Initial and linear oxidation rates of the C-face of 4H-SiC from thickness readings

Problem

An oxide grows on the C-face of 4H-SiC at 950 °C under constant oxidant pressure. Its thickness X starts from X(0) = 0 and is taken to obey

dX/dt = r₀ + C exp(−X/L),

with positive constants r₀, C and L. The decay length is assumed to be L = 5 nm. Three thicknesses, made for this exercise and rounded to one decimal, are given at equally spaced times with τ = 1800 s:

X₁ = 12.7 nm at t = τ
X₂ = 19.7 nm at t = 2τ
X₃ = 25.9 nm at t = 3τ

Each reading has an independent standard error σ = 0.1 nm, rounding included. Infer r₀ and C from the first two readings, find the apparent initial thickness of the late linear branch, and carry the errors through. Use the third reading as a check. Rates are quoted in nm/h, with 1 h = 3600 s.

The growth law

Set u = exp(X/L). Then du/dt = (u/L) dX/dt, and the rate equation becomes linear:

du/dt = (r₀u + C)/L, u(0) = 1.

With B = C/r₀ and A = 1 + B, its solution is u = A exp(r₀t/L) − B. Taking the logarithm gives

X(t) = L ln[(1 + C/r₀) exp(r₀t/L) − C/r₀].

Factoring out the growing exponential separates a straight line from a decaying remainder:

X(t) = r₀t + L ln A + L ln[1 − (B/A) exp(−r₀t/L)].

The last term tends to zero as t → ∞. The late linear branch therefore has slope r₀ and extrapolates back to t = 0 at

Xᵢ = L ln(1 + C/r₀).

This intercept is an apparent thickness, since the oxide itself starts from X(0) = 0.

Inversion

Write u₁ = exp(X₁/L), u₂ = exp(X₂/L) and q = exp(r₀τ/L). The starting value and the first two readings require

1 = A − B, u₁ = Aq − B, u₂ = Aq² − B.

Subtracting neighbouring equations removes B:

u₁ − 1 = A(q − 1), u₂ − u₁ = Aq(q − 1).

Their ratio removes A. Hence

q = (u₂ − u₁)/(u₁ − 1),
r₀ = (L/τ) ln q,
A = (u₁ − 1)/(q − 1),
C = r₀(A − 1).

A positive r₀ needs q > 1, or u₂ + 1 > 2u₁. Given that, a positive C needs A > 1, which reduces to u₁² > u₂, or 2X₁ > X₂. The readings meet both conditions.

The numbers are u₁ = 12.68, u₂ = 51.42, q = 3.317 and A = 5.041. They give

r₀ = 11.99 nm/h,
C = 48.46 nm/h,
Xᵢ = 8.09 nm.

The initial rate is r₀ + C = r₀A = 60.4 nm/h. At t = 3τ the fitted curve lies 0.11 nm below its linear asymptote.

Compared with its linear asymptote Xᵢ + r₀t, the fitted X(t) starts lower by Xᵢ and closes most of this gap by the first reading. Both lines are plotted for L = 5 nm and the inferred r₀ and C, together with the three readings. The first two readings fix the curve, while the third, which was not used in the inversion, lies close to it.

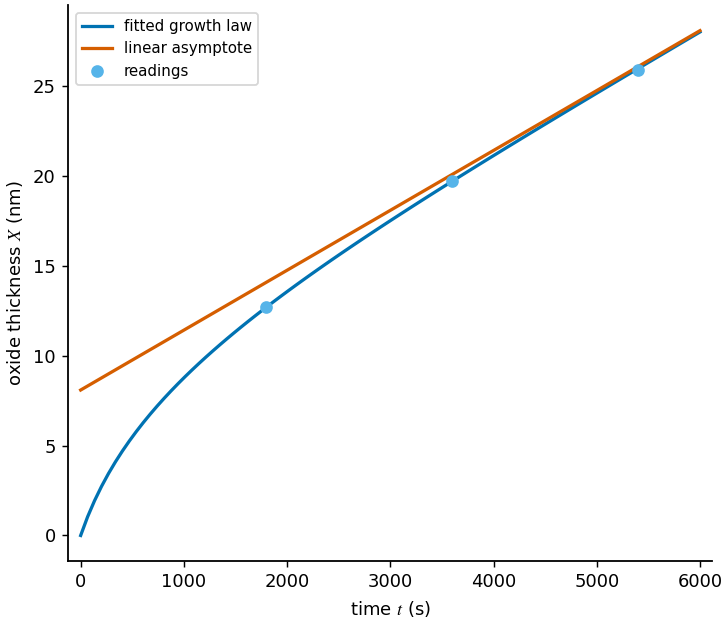

Errors from the readings

To first order in the reading errors, the derivatives of the inversion formulas carry them through. Let w = u₁ − 1. Since ∂uⱼ/∂Xⱼ = uⱼ/L, u₂ − u₁ = qw and u₂ − 1 = (q + 1)w, differentiation at fixed L gives

∂r₀/∂X₁ = −u₁(q + 1)/(τqw),
∂r₀/∂X₂ = u₂/(τqw),
∂ln A/∂X₁ = 2u₁q/[Lw(q − 1)],
∂ln A/∂X₂ = −u₂/[Lw(q − 1)].

The product rule applied to C = r₀(A − 1) then gives, for j = 1 and 2,

∂C/∂Xⱼ = (A − 1) ∂r₀/∂Xⱼ + r₀A ∂ln A/∂Xⱼ.

For independent readings, the variance of an inferred quantity Q is

s²(Q) = σ²[(∂Q/∂X₁)² + (∂Q/∂X₂)²].

With Xᵢ = L ln A, the standard errors at fixed L are

s(r₀) = 0.39 nm/h,
s(C) = 2.9 nm/h,
s(Xᵢ) = 0.36 nm.

The errors of r₀ and C are not independent, because both come from the same two readings. Their covariance is

cov(r₀, C) = σ²[(∂r₀/∂X₁)(∂C/∂X₁) + (∂r₀/∂X₂)(∂C/∂X₂)],

and division by s(r₀)s(C) gives a correlation coefficient of −0.95. The sign is negative because raising X₁ lowers r₀ and raises C, while raising X₂ does the reverse.

Error from the assumed decay length

At fixed τ, multiplying X₁, X₂ and L by a common factor leaves u₁, u₂, q and A unchanged and multiplies r₀ and C by that factor. Both rates are thus homogeneous functions of degree one in the three lengths. Euler's theorem gives, for Q = r₀ or C,

∂Q/∂L = (Q − X₁ ∂Q/∂X₁ − X₂ ∂Q/∂X₂)/L.

For an assumed increase δL = 0.5 nm at unchanged readings, the first-order shifts are −0.44 nm/h in r₀ and −4.3 nm/h in C. These shifts are separate from the standard errors above.

Check with the third reading

The growth law requires u₃ − u₂ = q(u₂ − u₁), so the first two readings predict

X₃,pred = L ln[u₂ + q(u₂ − u₁)] = 25.96 nm.

Let u₃ be the predicted value of the bracket. Its derivatives at fixed L give

∂X₃,pred/∂X₁ = −u₁q(q + 2)/u₃,
∂X₃,pred/∂X₂ = u₂(1 + 2q)/u₃.

The measured value minus the prediction is −0.062 nm. The third reading adds its own variance σ², so the standard error of this difference is

s_d = σ[1 + (∂X₃,pred/∂X₁)² + (∂X₃,pred/∂X₂)²]^(1/2) = 0.27 nm.

The difference is smaller than s_d, so the third reading is consistent with the inferred parameters.

The check also shows how well these data could determine L. The prediction is homogeneous of degree one in X₁, X₂ and L as well, so Euler's theorem gives ∂X₃,pred/∂L = −0.25. If L were inferred by matching the third reading, its first-order standard error would be

s(L) = s_d/|∂X₃,pred/∂L| = 1.1 nm.

This exceeds δL. The agreement at t = 3τ therefore supports the growth law at the assumed L without fixing L to within δL, and the inferred r₀ and C remain conditional on that assumption.